Greek cross: sheet resistance and its finite-arm error

A Greek cross measures the sheet resistance of a film with four contacts. Long arms give Rs = (π/ln 2) V/I. Arms of length a and width w, closed by equipotential contacts, make this value low by the fraction (2 e^(−π/2)/ln 2) e^(−2πa/w) to leading order in long arms. Both statements are derived below, together with the formula for any arm length.

1. Premises and conventions

- The film is a flat, uniform, isotropic ohmic sheet of sheet resistance Rs. The current is steady and two-dimensional, and there is no magnetic field. The sheet current density is −(1/Rs)∇φ, so the potential φ obeys Laplace's equation.
- The cross is a central square of side w with four arms of width w. The arm length a > 0 runs from the edge of the square to the contact.
- Each contact covers the full end of its arm and is an equipotential. The rest of the boundary is insulating.
- The origin is the centre of the cross. Arm 1 points along +X, arm 2 along +Y, arm 3 along −X and arm 4 along −Y.
- Current I enters at contact 1 and leaves at contact 2. Contacts 3 and 4 carry no net current. The measured voltage is V = V₄ − V₃.
- K(k) is the complete elliptic integral of the first kind with modulus k, that is, K(k) = ∫ dx/√((1−x²)(1−k²x²)) from 0 to 1. Further, K′(k) = K(√(1−k²)).

2. Symmetry splits V/I into two resistances

The contact currents are linear in the contact potentials. The rotations and reflections of the cross leave this relation unchanged, so its matrix is circulant and symmetric. Its first row has the form (g₀, g₁, g₂, g₁). Multiplication shows that these potential patterns are eigenvectors:

(1, 0, −1, 0) and (0, 1, 0, −1), with eigenvalue g₀ − g₂ = 1/z₁
(1, −1, 1, −1), with eigenvalue g₀ − 2g₁ + g₂ = 1/z₂

Both eigenvalues are positive, because a non-uniform potential dissipates power. The drive splits into the same patterns:

I (1, −1, 0, 0) = (I/2) [(1, 0, −1, 0) − (0, 1, 0, −1) + (1, −1, 1, −1)]

Each current pattern produces the same pattern of potentials, multiplied by z₁ or z₂. Up to a common constant,

V₄ = (I/2)(z₁ − z₂)
V₃ = −(I/2)(z₁ − z₂)

and therefore

V/I = z₁ − z₂   (1)

Each z is the resistance of a simpler two-electrode piece.

For z₁, hold the contacts at (1, 0, −1, 0). Reflection in the Y axis followed by a change of sign reproduces the same boundary values. The solution is unique, so φ = −φ = 0 on the Y axis. Thus z₁ is the resistance of the half cross X > 0 between contact 1 and a grounded electrode. That electrode consists of the Y axis and the halves of contacts 2 and 4 that lie in X > 0.

For z₂, hold the contacts at (1, −1, 1, −1). Reflection in either diagonal followed by a change of sign reproduces the boundary values, so both diagonals are at zero potential. Thus z₂ is the resistance between contact 1 and the two diagonals that bound the quarter of the cross containing arm 1.

3. Resistance of a half-plane with two electrodes

A conformal map keeps Laplace's equation. It also keeps insulating edges insulating, since it preserves angles except at isolated corners. Gradients are divided by the local stretch and line elements are multiplied by it, so the current through a line is unchanged. The resistance between two electrodes is therefore the same before and after the map.

Take the upper half-plane of u with one electrode on |u| < α and the other on |u| > β, where α < β. The pieces between them are insulating. Put k = α/β and map with

s(u) = ∫ dx/√((1−x²)(1−k²x²)), from 0 to u/α

This is the Schwarz–Christoffel map onto a rectangle with corners ±K and ±K + iK′. The first electrode becomes the base, from −K to K. The second becomes the opposite side, at distance K′. The current in the rectangle is uniform, which gives

resistance = (Rs/2) K′(k)/K(k), with k = α/β   (2)

4. From the cross to the disc

By Riemann's theorem there is one conformal map z = F(Z) of the cross onto the unit disc with F(0) = 0 and F′(0) > 0. The function −iF(iZ) meets the same conditions, so it equals F. The same holds for the complex conjugate of F taken at the conjugate of Z. The map thus respects all rotations and reflections of the cross. Axes go to axes, and diagonals go to diagonals.

Contact 1 becomes the arc |arg z| < θ. The other contacts are this arc turned by one, two and three right angles. Because a > 0, an insulating edge separates each contact from the diagonals, and 0 < θ < π/4.

Resistance z₁. On the half disc Re z > 0 use

u = (z − 1/z)/(2i)

This is a rotated Joukowski map, which takes the half disc one-to-one onto the upper half-plane. On the arc z = e^(iφ) it gives u = sin φ. On the diameter z = iy it gives u = (y + 1/y)/2, so |u| ≥ 1. Contact 1 lies on |u| < sin θ. The halves of contacts 2 and 4 lie on cos θ < |u| < 1, and together with the diameter they form the ground |u| > cos θ. Equation (2) applies with

k₁ = sin θ/cos θ = tan θ

Resistance z₂. The quarter of the disc is the sector |arg z| < π/4 with its two radii grounded. Squaring z turns it into the half disc, with the contact on |arg| < 2θ and the diameter grounded. No other contact lies in this piece. The map u then puts the contact on |u| < sin 2θ and the ground on |u| > 1, so

k₂ = sin 2θ

Define m = sin² 2θ, which lies between 0 and 1. Since tan θ = sin 2θ/(1 + cos 2θ),

k₁ = √m/(1 + √(1−m)),  k₂ = √m

and equation (1) becomes

V/I = (Rs/2) [K′(k₁)/K(k₁) − K′(k₂)/K(k₂)]   (3)

The arm length enters through m alone.

5. The parameter m from the arm length

Cut the cross along its axes and diagonals into eight congruent pieces. The piece beside the +X axis is a trapezoid with these corners:

O, the centre of the cross, interior angle π/4
C, the middle of contact 1, interior angle π/2
D, the end of contact 1, interior angle π/2
E, the inner corner of the cross, interior angle 3π/4

The side CD has length w/2, and DE has length a.

In the disc this piece is the sector 0 < arg z < π/4. Map it to the upper half-plane with

p = −(z² − z⁻²)²/4

Squaring z gives a quarter disc, the map u takes that to the first quadrant, and squaring again gives the half-plane. On the arc, p = sin² 2φ. The corners C, D and E therefore sit at p = 0, m and 1, while O sits at infinity.

The Schwarz–Christoffel formula assigns each finite corner the exponent (angle/π) − 1. For a constant B,

dZ/dp = B p^(−1/2) (p−m)^(−1/2) (p−1)^(−1/4)

The two side lengths follow by taking absolute values:

w/2 = |B| ∫ dp/[√(p(m−p)) (1−p)^(1/4)], from 0 to m
a = |B| ∫ dp/[√(p(p−m)) (1−p)^(1/4)], from m to 1

Substitute p = m sin²β in the first integral and p = m + (1−m) sin²β in the second. This gives w/2 = 2|B|P and a = 2|B|Q, where both integrals run over β from 0 to π/2:

P(m) = ∫ (1 − m sin²β)^(−1/4) dβ
Q(m) = (1−m)^(1/4) ∫ √(cos β)/√(m + (1−m) sin²β) dβ

Dividing the two lengths,

a/w = Q(m)/(2P(m))   (4)

With s = sin²β in P and s = cos²β in Q, Euler's integral gives the equivalent forms

P = (π/2) ₂F₁(1/4, 1/2; 1; m)
Q = (1/2) B(3/4, 1/2) (1−m)^(1/4) ₂F₁(1/2, 3/4; 5/4; 1−m)

where B(·,·) is the beta function.

The side OC supplies a check. Its length must be a + w/2, and it is the image of p < 0. Setting p = −m sinh²v there turns this requirement into

P + Q = ∫ (1 + m sinh²v)^(−1/4) dv, from 0 to ∞

Numerical integration confirms this equality at m = 1/5.

Equations (3) and (4) together give V/I for any a/w > 0: solve (4) for m, then insert m in (3).

6. Long arms: how m vanishes

For m ≥ m₀ > 0 the square root in the denominator of Q is at least √m₀, so Q is bounded, while P ≥ π/2. An unbounded a/w therefore forces m → 0.

In this limit 2P → π. To find 2Q, return to the integral over p and split

(1−p)^(−1/4) = 1 + h(p)

The term 1 is integrated with p = m cosh²v:

∫ dp/√(p(p−m)) from m to 1 = 2 ln[(1 + √(1−m))/√m] → ln(4/m) + o(1)

For the term h(p), the limit m → 0 may be taken inside the integral. The reason is the bound 0 ≤ h(p) ≤ p(1−p)^(−1/4). For any d with m < d ≤ 1/2, it limits the contribution from m < p < d to at most a multiple of d that does not depend on m, which is as small as desired. On d < p < 1 the factor 1/√(p(p−m)) tends uniformly to 1/p. What remains is elementary with y = (1−p)^(1/4):

∫ h(p)/p dp from 0 to 1
= 4 ∫ y²/[(1+y)(1+y²)] dy from 0 to 1
= 2 ∫ [1/(1+y) + (y−1)/(1+y²)] dy from 0 to 1
= 2 ln 2 + ln 2 − π/2
= 3 ln 2 − π/2

Adding the two parts,

2Q = ln(32/m) − π/2 + o(1)

Equation (4) then reads a/w = [ln(32/m) − π/2]/(2π) + o(1). Solving for m,

m = 32 e^(−π/2) e^(−2πa/w) [1 + o(1)]   (5)

7. Long arms: how V/I approaches its limit

For small modulus the elliptic integrals have the standard series

K(k) = (π/2)(1 + k²/4 + …)
K′(k) = ln(4/k) + (k²/4)[ln(4/k) − 1] + …

In the quotient the terms k² ln(4/k) cancel, leaving

(1/2) K′(k)/K(k) = (1/π)[ln(4/k) − k²/4] + o(k²)

Insert this in equation (3):

V/I = (Rs/π)[ln(k₂/k₁) + (k₂² − k₁²)/4] + o(m) Rs

From the expressions for the moduli,

ln(k₂/k₁) = ln(1 + √(1−m)) = ln 2 − m/4 + o(m)
k₂² − k₁² = m − m/4 + o(m) = (3/4)m + o(m)

The two corrections have opposite signs and sum to −m/4 + (3/16)m = −m/16. Thus

V/I = (Rs/π)[ln 2 − m/16 + o(m)]   (6)

8. Result

As a/w → ∞, m → 0 and equation (6) gives the long-arm formula

Rs = (π/ln 2) V/I   (7)

For finite arms, call the right-hand side of (7) the apparent sheet resistance R_app. Define the relative error as the shortfall

δ = (Rs − R_app)/Rs = 1 − (π/ln 2) V/(I Rs)

Equation (6) gives δ = m/(16 ln 2) + o(m), and equation (5) turns this into

δ = (2 e^(−π/2)/ln 2) e^(−2πa/w) [1 + o(1)]   (8)

The prefactor is 0.600. The leading term is positive, so R_app lies below Rs for sufficiently long arms. Each additional arm length w/2 multiplies the leading term by e^(−π).

The leading term can be compared with the full solution of (3) and (4):

a/w = 0.5: full δ = 2.58 %, leading term 2.59 %
a/w = 1.0: full δ = 0.112 %, leading term 0.112 %
a/w = 1.5: full δ = 0.00484 %, leading term 0.00484 %

At all three ratios the leading term agrees with the full δ to better than one part in a hundred of δ.

The leading term lies slightly above the full δ of (3) and (4) for short arms, and the two curves merge as a/w approaches 0.5. Both are plotted against a/w, the only parameter on which δ depends.

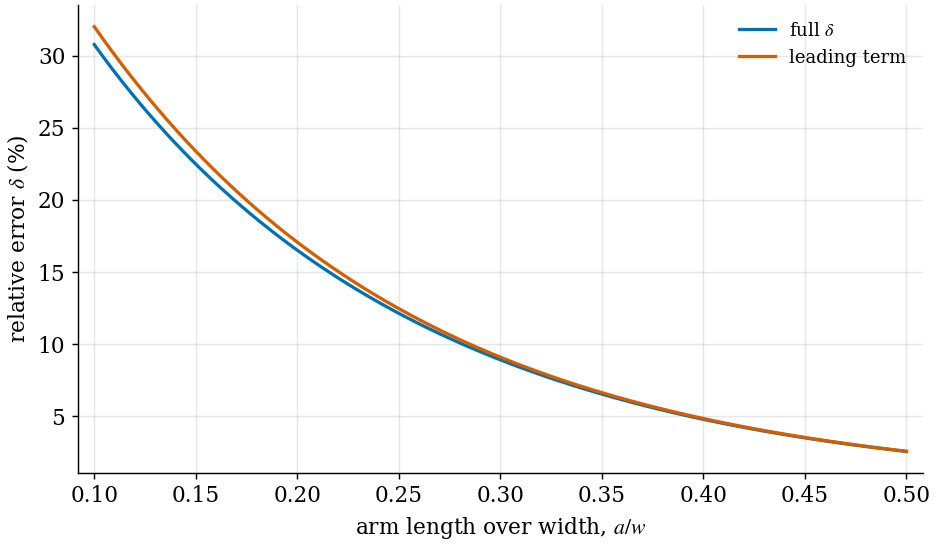

The full δ also yields the corrected sheet resistance without any expansion:

Rs = R_app/(1 − δ)   (9)

9. Numerical illustration: a damascene copper film

Treat a damascene copper film as the uniform sheet of section 1. The cross has width w = 5 µm and arm length a = 5 µm. The current is I = 1 mA, and the voltage reading, a made-up datum of this exercise, is V = 8.816 × 10⁻⁶ V.

The long-arm formula (7) gives

R_app = 0.03996 Ω per square

For a/w = 1, equation (4) gives m = 0.01235. Inserting this in equation (3) gives δ = 0.112 %. Equation (9) then yields

Rs = 0.04000 Ω per square

The finite arms thus lower the apparent sheet resistance by 4.48 × 10⁻⁵ Ω per square.